# Choosing an annealing time for a stressed surface

**Need.** A solid under 1 GPa of stress, with roughly silicon's stiffness, has a rippled surface. Heat lets atoms diffuse along it. Choose an annealing time that brings the crest-to-trough height below 1 nm.

A ripple costs surface energy but lets the crests relax some of their stress. The two effects balance at the neutral wavelength $\lambda_c$. Shorter ripples decay and longer ones grow.

The figure follows a model surface containing two ripples, using linear theory for an isotropic solid without facets. Time is in units of $1/(M\gamma k_c^4)$, where $M$ measures how easily atoms move, $\gamma$ is the surface energy and $k_c=2\pi/\lambda_c$.

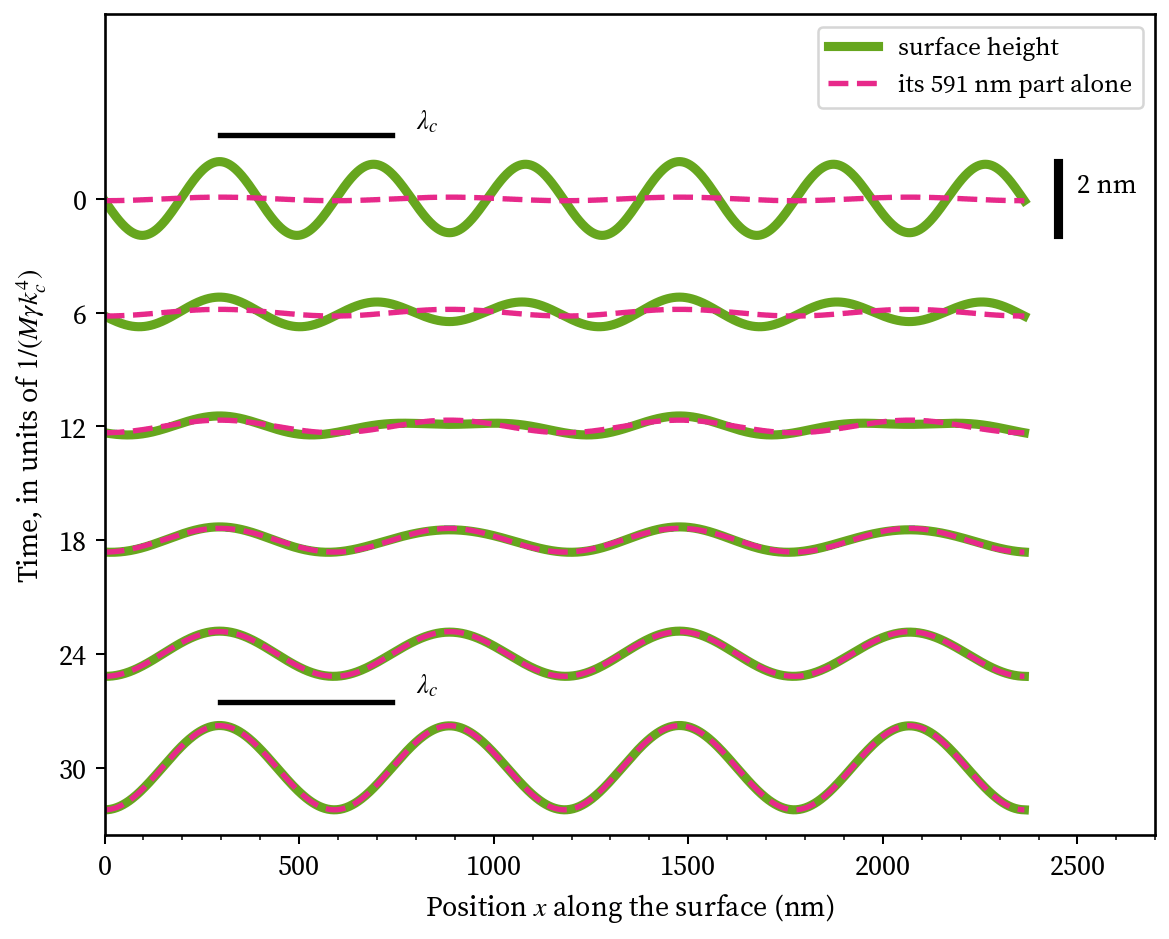

**1. What will decay?** The upper $\lambda_c$ bar starts above a green crest and ends beyond the next one. The dominant ripple is therefore shorter than $\lambda_c$, and annealing removes it.

**2. What will grow?** Follow the dashed line down from the top. It starts almost flat, but its crests are further apart than $\lambda_c$, as the lower bar shows. By the last trace it is the whole surface.

**3. When to stop?** The limit of 1 nm is half the vertical scale bar. Compare each green trace with that length. The height first falls, then rises as the long ripple takes over.

**Choice: 12 units.** The height there is about 0.5 nm, half the allowance. The traces at 6 and 18 also pass, so the timing may be wrong by 6 units either way. At 24 the surface fails again. Converting the choice to minutes requires $M$ at the annealing temperature.

**4. How to gain more time?** Between 24 and 30 the height grows from about 1.3 to 2.4 nm, a factor of

$$\frac{2.4}{1.3}\approx1.8.$$

Only the long ripple matters by then. Halving its starting amplitude would thus delay the late failure by slightly more than 6 units. Better polishing should target the faint dashed ripple, even though the green one is far taller at the start.